# Several LO branches: coupling constants and the averaged single mode

## 1. Premises and conventions

- SI units; elementary charge $e>0$; time factor $e^{-i\omega t}$; crystal volume $\Omega$.
- One electron in an isotropic parabolic band of mass $m$. Energies are counted from the band bottom, without the phonon zero-point energy.
- Cubic crystal with $n$ undamped, dispersionless polar branches. Their TO and LO frequencies interlace:
$$\omega_{T1}<\omega_{L1}<\omega_{T2}<\omega_{L2}<\dots<\omega_{Tn}<\omega_{Ln}.$$
- Long-wavelength dielectric function
$$\varepsilon(\omega)=\varepsilon_\infty\prod_{k=1}^{n}\frac{\omega_{Lk}^2-\omega^2}{\omega_{Tk}^2-\omega^2},\qquad \varepsilon_s=\varepsilon(0).$$
- Coupling linear in the phonon amplitudes; the lattice is a continuum, so $\mathbf k$ is unbounded.
- No thermally excited phonons.

Goal: split the Fröhlich coupling among the branches, find the polaron energy and mass, and replace the $n$ branches by one.

## 2. Splitting the inverse dielectric function

Put $z=\omega^2$. Then
$$\frac1{\varepsilon}=\frac1{\varepsilon_\infty}\prod_k\frac{\omega_{Tk}^2-z}{\omega_{Lk}^2-z}$$
has simple poles at $z=\omega_{Lj}^2$ and tends to $1/\varepsilon_\infty$ as $z\to\infty$. Partial fractions therefore give
$$\frac1{\varepsilon(\omega)}=\frac1{\varepsilon_\infty}-\sum_j\frac1{\varepsilon^*_j}\,\frac{\omega_{Lj}^2}{\omega_{Lj}^2-\omega^2}. \tag{1}$$

This defines $1/\varepsilon_j^*$. Multiply both forms by $\omega_{Lj}^2-z$ and let $z\to\omega_{Lj}^2$:
$$-\frac{\omega_{Lj}^2}{\varepsilon_j^*}=\frac1{\varepsilon_\infty}\,\frac{\prod_k(\omega_{Tk}^2-\omega_{Lj}^2)}{\prod_{k\ne j}(\omega_{Lk}^2-\omega_{Lj}^2)}.$$

Reverse every difference. The numerator has $n$ factors and the denominator $n-1$, so one minus sign is left over and cancels the one on the left:
$$\boxed{\frac1{\varepsilon_j^*}=\frac1{\varepsilon_\infty}\,\frac{\prod_k(\omega_{Lj}^2-\omega_{Tk}^2)}{\omega_{Lj}^2\prod_{k\neq j}(\omega_{Lj}^2-\omega_{Lk}^2)}} \tag{2}$$

**Sign.** By interlacing, the factors with $k>j$ are negative, $n-j$ of them above and $n-j$ below. All others are positive. Hence $1/\varepsilon_j^*>0$.

**Sum rule.** Set $\omega=0$ in (1):
$$\sum_j\frac1{\varepsilon_j^*}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}. \tag{3}$$

## 3. From the dielectric function to the coupling

The phases of the phonon operators can be chosen so that the coupling amplitudes are real, with $V_{\mathbf kj}=V_{-\mathbf kj}$. The Hamiltonian is
$$H=\frac{p^2}{2m}+\sum_{\mathbf kj}\hbar\omega_{Lj}a^\dagger_{\mathbf kj}a_{\mathbf kj}+\sum_{\mathbf kj}V_{\mathbf kj}\left(a_{\mathbf kj}e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf kj}e^{-i\mathbf k\cdot\mathbf r}\right). \tag{4}$$

To fix $V_{\mathbf kj}$, replace the electron by a prescribed electron density with Fourier component $n_{\mathbf k}e^{-i\omega t}$, where $n_{\mathbf k}=\int n(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$. The driven parts of the mean amplitudes obey
$$\hbar\omega\langle a_{\mathbf kj}\rangle=\hbar\omega_{Lj}\langle a_{\mathbf kj}\rangle+V_{\mathbf kj}n_{\mathbf k},\qquad
-\hbar\omega\langle a^\dagger_{-\mathbf kj}\rangle=\hbar\omega_{Lj}\langle a^\dagger_{-\mathbf kj}\rangle+V_{\mathbf kj}n_{\mathbf k}.$$

Solve both and add. The phonons give a test electron the potential-energy component
$$\sum_jV_{\mathbf kj}\langle a_{\mathbf kj}+a^\dagger_{-\mathbf kj}\rangle
=\sum_j\frac{V_{\mathbf kj}^2n_{\mathbf k}}{\hbar}\left(\frac1{\omega-\omega_{Lj}}-\frac1{\omega+\omega_{Lj}}\right)
=-\sum_j\frac{2V_{\mathbf kj}^2\omega_{Lj}}{\hbar(\omega_{Lj}^2-\omega^2)}\,n_{\mathbf k}.$$

Poisson's equation gives the lattice part of the same energy as
$$\frac{e^2n_{\mathbf k}}{\varepsilon_0\Omega k^2}\left(\frac1{\varepsilon(\omega)}-\frac1{\varepsilon_\infty}\right).$$

Insert (1) and equate the pole terms:
$$V_{\mathbf kj}^2=\frac{e^2\hbar\omega_{Lj}}{2\varepsilon_0\Omega k^2}\,\frac1{\varepsilon_j^*}. \tag{5}$$

Define the coupling constant of branch $j$ by
$$\boxed{\alpha_j=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega_{Lj}}}\;\frac1{\varepsilon_j^*}} \tag{6}$$
At fixed $m$, $\alpha_j\propto\omega_{Lj}^{-1/2}/\varepsilon_j^*$.

## 4. The one sum that is needed

For a momentum $\mathbf q$ define
$$D_{\mathbf kj}(\mathbf q)=\hbar\omega_{Lj}+\frac{\hbar^2k^2}{2m}-\frac{\hbar\mathbf k\cdot\mathbf q}{m},\qquad S(\mathbf q)=\sum_{\mathbf kj}\frac{V_{\mathbf kj}^2}{D_{\mathbf kj}(\mathbf q)}.$$

Replace $\sum_{\mathbf k}$ by $\Omega\int d^3k/(2\pi)^3$. Scale with
$$\kappa_j=\sqrt{2m\omega_{Lj}/\hbar},\qquad k=\kappa_jy,\qquad x_j=\frac{q}{\sqrt{2m\hbar\omega_{Lj}}},$$
and let $u$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The factor $k^2$ of the volume element cancels the $1/k^2$ in (5).

**Prefactor.** At $q=0$ branch $j$ gives
$$\frac{e^2\hbar\omega_{Lj}}{4\pi^2\varepsilon_0\varepsilon_j^*}\int_0^\infty\frac{dk}{\hbar\omega_{Lj}+\hbar^2k^2/2m}
=\frac{e^2\kappa_j}{8\pi\varepsilon_0\varepsilon_j^*}=\alpha_j\hbar\omega_{Lj}.$$

**Dependence on $q$.** Hence
$$S=\sum_j\alpha_j\hbar\omega_{Lj}\,g(x_j),\qquad g(x)=\frac1\pi\int_{-1}^{1}du\int_0^\infty\frac{dy}{1+y^2-2xyu}.$$

The integrand is unchanged under $(y,u)\to(-y,-u)$, so the $y$ range can be doubled and the result halved. Complete the square, $1+y^2-2xyu=(y-xu)^2+1-x^2u^2$. For $0<x<1$,
$$g(x)=\frac12\int_{-1}^1\frac{du}{\sqrt{1-x^2u^2}}=\frac{\arcsin x}{x}=1+\frac{x^2}{6}+\frac{3x^4}{40}+\dots$$

Since $\hbar\omega_{Lj}x_j^2=q^2/2m$,
$$S(\mathbf q)=\sum_j\alpha_j\hbar\omega_{Lj}+\frac{q^2}{12m}\sum_j\alpha_j+O(q^4). \tag{7}$$

## 5. Weak coupling

Start from an electron of momentum $\mathbf P$ and no phonon. The coupling has no diagonal element there, so the first-order shift vanishes. In second order the intermediate state has electron momentum $\mathbf P-\hbar\mathbf k$ and one phonon. Its excess energy is
$$\frac{(\mathbf P-\hbar\mathbf k)^2}{2m}+\hbar\omega_{Lj}-\frac{P^2}{2m}=D_{\mathbf kj}(\mathbf P).$$

Therefore $E(P)=P^2/2m-S(\mathbf P)$, and by (7)
$$E(P)=-\sum_j\alpha_j\hbar\omega_{Lj}+\frac{P^2}{2m}\left(1-\frac16\sum_j\alpha_j\right)+O(P^4).$$

Inverting the bracket to first order in the $\alpha_j$ gives $m^*/m=1+\sum_j\alpha_j/6$.

## 6. Intermediate coupling: the Lee–Low–Pines trial state

The total momentum $\mathbf p+\sum\hbar\mathbf k\,a^\dagger_{\mathbf kj}a_{\mathbf kj}$ commutes with $H$; let $\mathbf P$ be its eigenvalue. Apply
$$U=\exp\left[i\left(\mathbf P/\hbar-\sum_{\mathbf kj}\mathbf k\,a^\dagger_{\mathbf kj}a_{\mathbf kj}\right)\cdot\mathbf r\right].$$

Then $U^{-1}a_{\mathbf kj}U=a_{\mathbf kj}e^{-i\mathbf k\cdot\mathbf r}$ and $U^{-1}\mathbf pU=\mathbf p+\mathbf P-\sum\hbar\mathbf k\,a^\dagger_{\mathbf kj}a_{\mathbf kj}$. In the transformed frame the states with total momentum $\mathbf P$ have $\mathbf p=0$, and
$$H_{\mathbf P}=\frac1{2m}\left(\mathbf P-\sum_{\mathbf kj}\hbar\mathbf k\,a^\dagger_{\mathbf kj}a_{\mathbf kj}\right)^2+\sum_{\mathbf kj}\hbar\omega_{Lj}a^\dagger_{\mathbf kj}a_{\mathbf kj}+\sum_{\mathbf kj}V_{\mathbf kj}(a_{\mathbf kj}+a^\dagger_{\mathbf kj}).$$

**Trial state.** Take a product of coherent states, $a_{\mathbf kj}|f\rangle=f_{\mathbf kj}|f\rangle$ with real $f_{\mathbf kj}$. Different modes are independent, and within one mode $\langle (a^\dagger a)^2\rangle=f^4+f^2$. With $\mathbf G=\sum\hbar\mathbf k f_{\mathbf kj}^2$,
$$E[f]=\frac{(\mathbf P-\mathbf G)^2}{2m}+\sum_{\mathbf kj}\left(\hbar\omega_{Lj}+\frac{\hbar^2k^2}{2m}\right)f_{\mathbf kj}^2+2\sum_{\mathbf kj}V_{\mathbf kj}f_{\mathbf kj}.$$

**Stationarity.** Put $\mathbf q=\mathbf P-\mathbf G$. Differentiation gives
$$2f_{\mathbf kj}D_{\mathbf kj}(\mathbf q)+2V_{\mathbf kj}=0\quad\Rightarrow\quad f_{\mathbf kj}=-\frac{V_{\mathbf kj}}{D_{\mathbf kj}(\mathbf q)}.$$

Two consequences:

- $\mathbf G=\sum\hbar\mathbf kV_{\mathbf kj}^2/D_{\mathbf kj}^2=m\nabla_{\mathbf q}S$, because $\nabla_{\mathbf q}D_{\mathbf kj}=-\hbar\mathbf k/m$.
- $\sum(\hbar\omega_{Lj}+\hbar^2k^2/2m)f_{\mathbf kj}^2=S+\mathbf q\cdot\mathbf G/m$, while $2\sum V_{\mathbf kj}f_{\mathbf kj}=-2S$.

So
$$E=\frac{q^2}{2m}+\frac{\mathbf q\cdot\mathbf G}{m}-S(\mathbf q). \tag{8}$$

**Small momentum.** Write $\bar\alpha=\sum_j\alpha_j$. From (7), $\mathbf G=\bar\alpha\mathbf q/6$ to first order, hence $\mathbf P=(1+\bar\alpha/6)\mathbf q$. Insert this in (8):
$$E=-\sum_j\alpha_j\hbar\omega_{Lj}+\frac{q^2}{2m}\left(1+\frac{\bar\alpha}3-\frac{\bar\alpha}6\right)
=-\sum_j\alpha_j\hbar\omega_{Lj}+\frac{P^2}{2m(1+\bar\alpha/6)}.$$

$$\boxed{E_0=-\sum_j\alpha_j\hbar\omega_{Lj},\qquad \frac{m^*}{m}=1+\frac16\sum_j\alpha_j} \tag{9}$$

By the variational principle $E_0$ in (9) is an upper bound to the lowest energy at $\mathbf P=0$ for any $\alpha_j$. The mass is the inverse curvature of the trial energy at $\mathbf P=0$; the variational principle does not make it a bound.

## 7. Averaging to a single mode

Ask for one mode $(\bar\alpha,\bar\omega)$ that gives the same $E_0$ and $m^*$. Equation (9) for one mode requires $\bar\alpha\bar\omega=\sum_j\alpha_j\omega_{Lj}$ and $\bar\alpha=\sum_j\alpha_j$. Hence
$$\boxed{\bar\alpha=\sum_j\alpha_j,\qquad \bar\omega=\frac{\sum_j\alpha_j\omega_{Lj}}{\sum_j\alpha_j}} \tag{10}$$
Each $\alpha_j\propto\sqrt m$, so $\bar\omega$ does not depend on the band mass.

**The averaged mode is stronger than its frequency suggests.** Put the full strength (3) and the frequency $\bar\omega$ into the one-mode formula:
$$\alpha_F=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac m{2\hbar\bar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

Let $\langle\cdot\rangle$ be the mean over branches with weights proportional to $1/\varepsilon_j^*$. By (6) and (10), $\bar\omega=\langle\omega_L^{1/2}\rangle/\langle\omega_L^{-1/2}\rangle$, and
$$\frac{\bar\alpha}{\alpha_F}=\bar\omega^{1/2}\langle\omega_L^{-1/2}\rangle=\sqrt{\langle\omega_L^{1/2}\rangle\langle\omega_L^{-1/2}\rangle}\;\ge1 \tag{11}$$
by the Cauchy–Schwarz inequality. The weights are positive and the $\omega_{Lj}$ distinct, so the inequality is strict for $n>1$. Thus $\bar\alpha$ has to be taken from (10), not from $\alpha_F$.

**What the average does not keep.** The $q^4$ term of $S$ is
$$\frac{3q^4}{160\,m^2\hbar}\sum_j\frac{\alpha_j}{\omega_{Lj}}.$$
Cauchy–Schwarz gives $\sum_j\alpha_j/\omega_{Lj}\ge\bar\alpha/\bar\omega$, again strict for $n>1$. The averaged mode reproduces $S$ through order $q^2$ and underestimates its $q^4$ term.

## 8. Numerical illustration: SrTiO3 with three LO branches

**Inputs.** Compiled values: $\varepsilon_s=$ 310 (room temperature, Hong 2013), $\varepsilon_\infty=$ 5.2 (temperature not stated, Pishtshev 2010), lattice constant $a=$ 3.905 Å (room temperature, Zhang 2017). They enter the phonon-vacuum model as fixed parameters.

Assumed model parameters:

- LO energies 20, 60 and 100 meV;
- upper two TO energies 22 and 68 meV;
- band mass $m=$ 0.8 $m_e$, with $m_e$ the free-electron mass.

The results below belong to this model.

**Lowest TO energy.** The dielectric function at $\omega=0$ fixes it:
$$\omega_{T1}=\frac{\omega_{L1}\omega_{L2}\omega_{L3}}{\omega_{T2}\omega_{T3}}\sqrt{\frac{\varepsilon_\infty}{\varepsilon_s}},$$
which gives $\hbar\omega_{T1}=$ 10.4 meV. The six frequencies interlace as required.

**Branches.** Equations (2) and (6) give

| $j$ | $\hbar\omega_{Lj}$ (meV) | $1/\varepsilon_j^*$ | $\alpha_j$ | $\alpha_j\hbar\omega_{Lj}$ (meV) |
|---|---|---|---|---|
| 1 | 20 | 0.00162 | 0.0378 | 0.757 |
| 2 | 60 | 0.0291 | 0.391 | 23.5 |
| 3 | 100 | 0.158 | 1.65 | 165 |

The strengths add up to 0.189, as (3) demands. The third branch carries more than three quarters of $\bar\alpha$.

The plot below shows the coupling constants and their sum $\bar\alpha$ as $\omega_{T3}$ is varied between $\omega_{L2}$ and $\omega_{L3}$; the LO energies, $\hbar\omega_{T2}$, $\varepsilon_s$, $\varepsilon_\infty$ and $m$ keep the values above, and $\omega_{T1}$ is recalculated from the static condition. As $\omega_{T3}$ approaches $\omega_{L3}$, the coupling passes from the third branch to the second. The sum $\bar\alpha$ grows, although the total strength (3) stays fixed, because the same strength counts for more at a lower LO frequency.

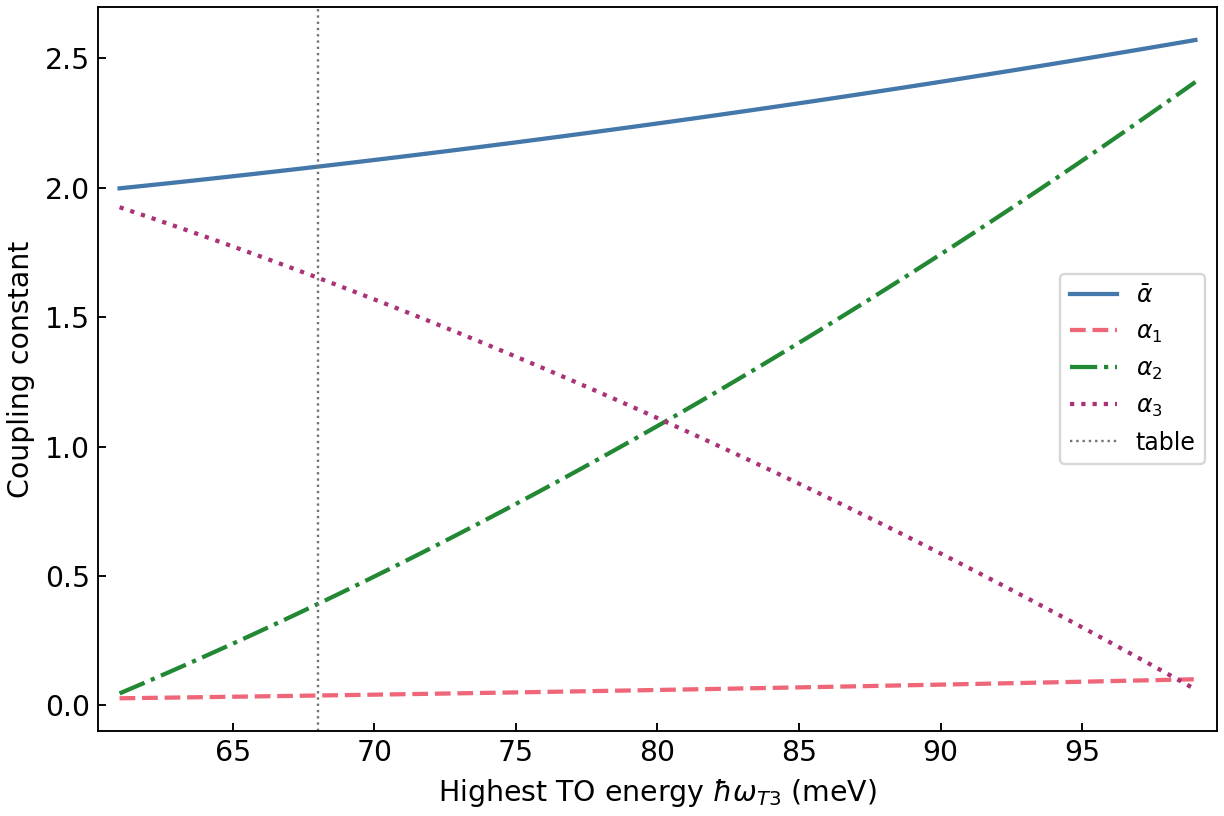

**Polaron.** From (9) and (10):

- $\bar\alpha=$ 2.08 and $\hbar\bar\omega=$ 91.0 meV;
- $E_0=$ −189 meV;
- $m^*/m=$ 1.35, so $m^*=$ 1.08 $m_e$.

The ratio (11) is $\bar\alpha/\alpha_F=$ 1.007.

**Wrong assignment.** Giving the full strength (3) to the lowest LO branch would yield $\alpha=$ 4.41, more than twice $\bar\alpha$, and a binding energy of 88.2 meV, less than half of $|E_0|$.

**Wavevectors involved.** At $\mathbf P=0$ the part of branch $j$ from $k<\pi/a$ is
$$\frac2\pi\int_0^{\pi/(a\kappa_j)}\frac{dy}{1+y^2}=\frac2\pi\arctan\frac{\pi}{a\kappa_j}.$$
Weighted with $\alpha_j\hbar\omega_{Lj}$, this gives a fraction 0.890 of $E_0$ from wavevectors below $\pi/a$; the rest comes from $k>\pi/a$.